Dear colleague,

The nuclear stopping formula for a repulsive inverse-square potential assumes that the target atom is at rest when the ion arrives. In your silicon wafer the atoms vibrate. Here is what their motion does to the formula, and how much of it matters for 200 keV antimony.

**The formula, with the assumption postponed**

Let the ion have mass $M_1$, velocity $\mathbf v$ and energy $E=\tfrac12M_1v^2$, and let the target atom have mass $M_2$ and velocity $\mathbf u$. Write $\mathbf w=\mathbf v-\mathbf u$, $w=|\mathbf w|$, $\mu=M_1M_2/(M_1+M_2)$, and $\mathbf V=(M_1\mathbf v+M_2\mathbf u)/(M_1+M_2)$ for the centre-of-mass velocity. I treat each collision as classical, nonrelativistic, elastic and binary, with free atoms and $V(r)=C/r^2$, $C>0$.

For impact parameter $b$, the potential adds to the centrifugal term, which has the same $r$-dependence. With $a^2=2C/(\mu w^2)$ the deflection angle in the centre-of-mass frame is

$$\theta=\pi-2b\int_{\sqrt{a^2+b^2}}^{\infty}\frac{dr}{r^2\sqrt{1-(a^2+b^2)/r^2}}=\pi(1-s),\qquad s=\frac{b}{\sqrt{a^2+b^2}} .$$

Since $b^2/a^2=s^2/(1-s^2)$, the integral over impact parameters becomes a pure number:

$$B=\frac1{a^2}\int_0^\infty\sin^2\frac{\theta}{2}\;2b\,db=\int_0^1\frac{2s\cos^2(\pi s/2)}{(1-s^2)^2}\,ds .$$

Integration by parts and partial fractions give

$$B=-1+\frac{\pi}{2}\int_0^1\frac{\sin\pi s}{1-s^2}\,ds=\frac{\pi}{4}\left[2\,\mathrm{Si}(\pi)-\mathrm{Si}(2\pi)\right]-1,$$

where $\mathrm{Si}(x)=\int_0^x(\sin t/t)\,dt$ is the sine integral. Numerically, $B=$ 0.7952.

An elastic collision turns $\mathbf w$ into $\mathbf w'$ of equal length and changes the ion's energy by $\mu\mathbf V\cdot(\mathbf w'-\mathbf w)$. Averaging over the azimuth at each $b$ replaces $\mathbf w'-\mathbf w$ by $-(1-\cos\theta)\,\mathbf w$. The corresponding cross section is

$$\sigma_{\rm tr}=\int_0^\infty(1-\cos\theta)\,2\pi b\,db=2\pi a^2B=\frac{4\pi CB}{\mu w^2}.$$

Now let the targets have number density $n$, with positions independent of their velocities. The ion meets them at a rate proportional to $nw$, so its mean energy changes at the rate

$$\frac{dE}{dt}=-n\,w\,\sigma_{\rm tr}\,\mu\,\langle\mathbf V\cdot\mathbf w\rangle_{\mathbf u\ \text{fixed}}=-4\pi nCB\;\mathbf V\cdot\hat{\mathbf w},\qquad \hat{\mathbf w}=\mathbf w/w .$$

The speed $w$ has cancelled: for this potential the mean momentum transfer per unit time has a fixed magnitude, and the target's motion affects its direction alone.

**Where the assumption enters**

Define the stopping cross section as the mean energy loss per unit path length, divided by $n$. Then, averaging over target velocities,

$$S_n=4\pi CB\,\frac{\langle\mathbf V\cdot\hat{\mathbf w}\rangle}{v}.$$

Nothing so far has fixed $\mathbf u$. Setting $\mathbf u=0$ makes $\hat{\mathbf w}$ parallel to $\mathbf v$ and $V=M_1v/(M_1+M_2)$, which gives the familiar result

$$S_0=4\pi C\,\frac{M_1}{M_1+M_2}\left\{\frac{\pi}{4}\left[2\,\mathrm{Si}(\pi)-\mathrm{Si}(2\pi)\right]-1\right\}.$$

It does not depend on $E$.

**Letting the atoms move**

Take an isotropic distribution of target velocities with all speeds $u$ below $v$. At fixed $u$, averaging over directions gives

$$\langle w\rangle=\frac{(v+u)^3-(v-u)^3}{6uv}=v+\frac{u^2}{3v}.$$

Two derivatives of this expression supply what we need. Because $\mathbf v\cdot\hat{\mathbf w}=v\,\partial w/\partial v$ and $\mathbf u\cdot\hat{\mathbf w}=-u\,\partial w/\partial u$,

$$\langle\mathbf v\cdot\hat{\mathbf w}\rangle=v-\frac{u^2}{3v},\qquad \langle\mathbf u\cdot\hat{\mathbf w}\rangle=-\frac{2u^2}{3v}.$$

Insert both into $S_n$, average over $u$, and introduce the mean kinetic energy of a target atom, $K=\tfrac12M_2\langle u^2\rangle$:

$$\frac{S_n}{S_0}=1-\frac{\langle u^2\rangle}{3v^2}\left(1+\frac{2M_2}{M_1}\right)=1-\frac{\varepsilon}{E},\qquad \varepsilon=\frac K3\left(2+\frac{M_1}{M_2}\right).$$

Under the stated premises the series stops here, so the first correction is the whole correction. It lowers the stopping. The term with $M_1/M_2$ comes from the spread in the direction of $\hat{\mathbf w}$; the term with 2 comes from the target's contribution to $\mathbf V$. The strength $C$ has dropped out, so you need no fitted potential to estimate the effect.

**Your implant**

For $K$ I use a harmonic solid with a Debye spectrum and three modes per atom. Half of each mode's mean energy is kinetic, zero-point energy included. With Debye temperature $\Theta$,

$$K=\frac94k_B\Theta\int_0^1y^3\coth\!\left(\frac{\Theta y}{2T}\right)dy .$$

I use this $K$ as the second moment of the classical velocity distribution above. The compiled value for silicon is $\Theta=$ 645 K (Råsander 2015, temperature not stated). The masses are 121.76 amu for antimony and 28.085 amu for silicon, and the wafer is at 300 K.

| Quantity | Value |
|---|---|
| Mean kinetic energy $K$ | 47.3 meV |
| Root-mean-square target speed divided by ion speed | 0.00101 |
| Energy scale $\varepsilon$ | 0.0999 eV |
| Part of $\varepsilon/E$ from the spread in direction | 3.42 × 10⁻⁷ |
| Part of $\varepsilon/E$ from the target's share of $\mathbf V$ | 1.58 × 10⁻⁷ |
| Total fractional reduction $\varepsilon/E$ at 200 keV | 4.99 × 10⁻⁷ |

Cooling the wafer does not remove the correction. As $T\to0$ the integral tends to $1/4$, leaving $K=\tfrac{9}{16}k_B\Theta$ and a fractional reduction of 3.30 × 10⁻⁷.

A useful yardstick is the error of the truncated impulse power law. There one puts $\sin^2(\theta/2)\to\pi^2a^4/(16b^4)$ and discards impact parameters for which this exceeds 1. With $y=b^2/a^2$,

$$\int_{\pi/4}^{\infty}\frac{\pi^2}{16y^2}\,dy=\frac{\pi}{4}$$

replaces $B$. That lowers the stopping by 1.23%, which is 2.5 × 10⁴ times the thermal reduction at 200 keV.

At what ion energy would the thermal reduction become as large as the error of the impulse law? The plot shows $\varepsilon/E$ against the ion energy $E$ for antimony in silicon at 300 K, with the impulse-law error as a horizontal line. In this model the two meet at about 8.1 eV, and at all higher energies the thermal reduction is the smaller of the two.

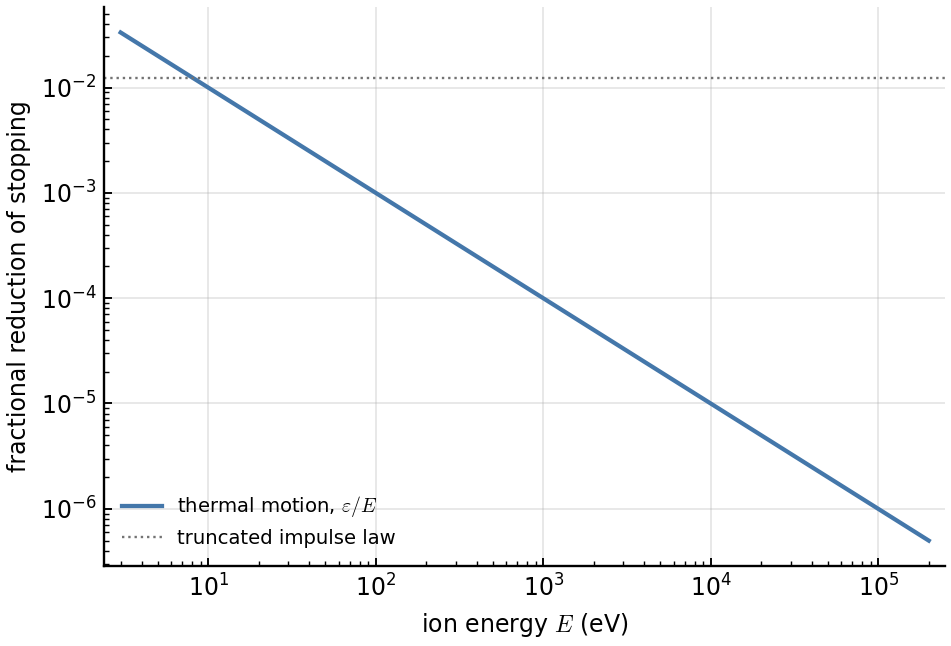

**Does it build up as the ion slows?**

The correction grows as $1/E$, so the value at the entrance energy is not the whole story. Suppose the ion loses energy continuously at the mean nuclear rate, with no electronic loss. Its path length between $E_0$ and a lower energy $E_1>\varepsilon$ is

$$L=\frac1{nS_0}\int_{E_1}^{E_0}\frac{dE}{1-\varepsilon/E}=\frac1{nS_0}\left[E_0-E_1+\varepsilon\ln\frac{E_0-\varepsilon}{E_1-\varepsilon}\right].$$

The logarithm is the thermal lengthening. From 200 keV down to 1 keV it amounts to a fraction 2.66 × 10⁻⁶ of the path for atoms at rest. This exceeds the entrance value, but it is still smaller than the fractional error of the impulse law. For the mean nuclear stopping of this implant, within the model, you can therefore keep the target atoms at rest and spend your effort on the potential.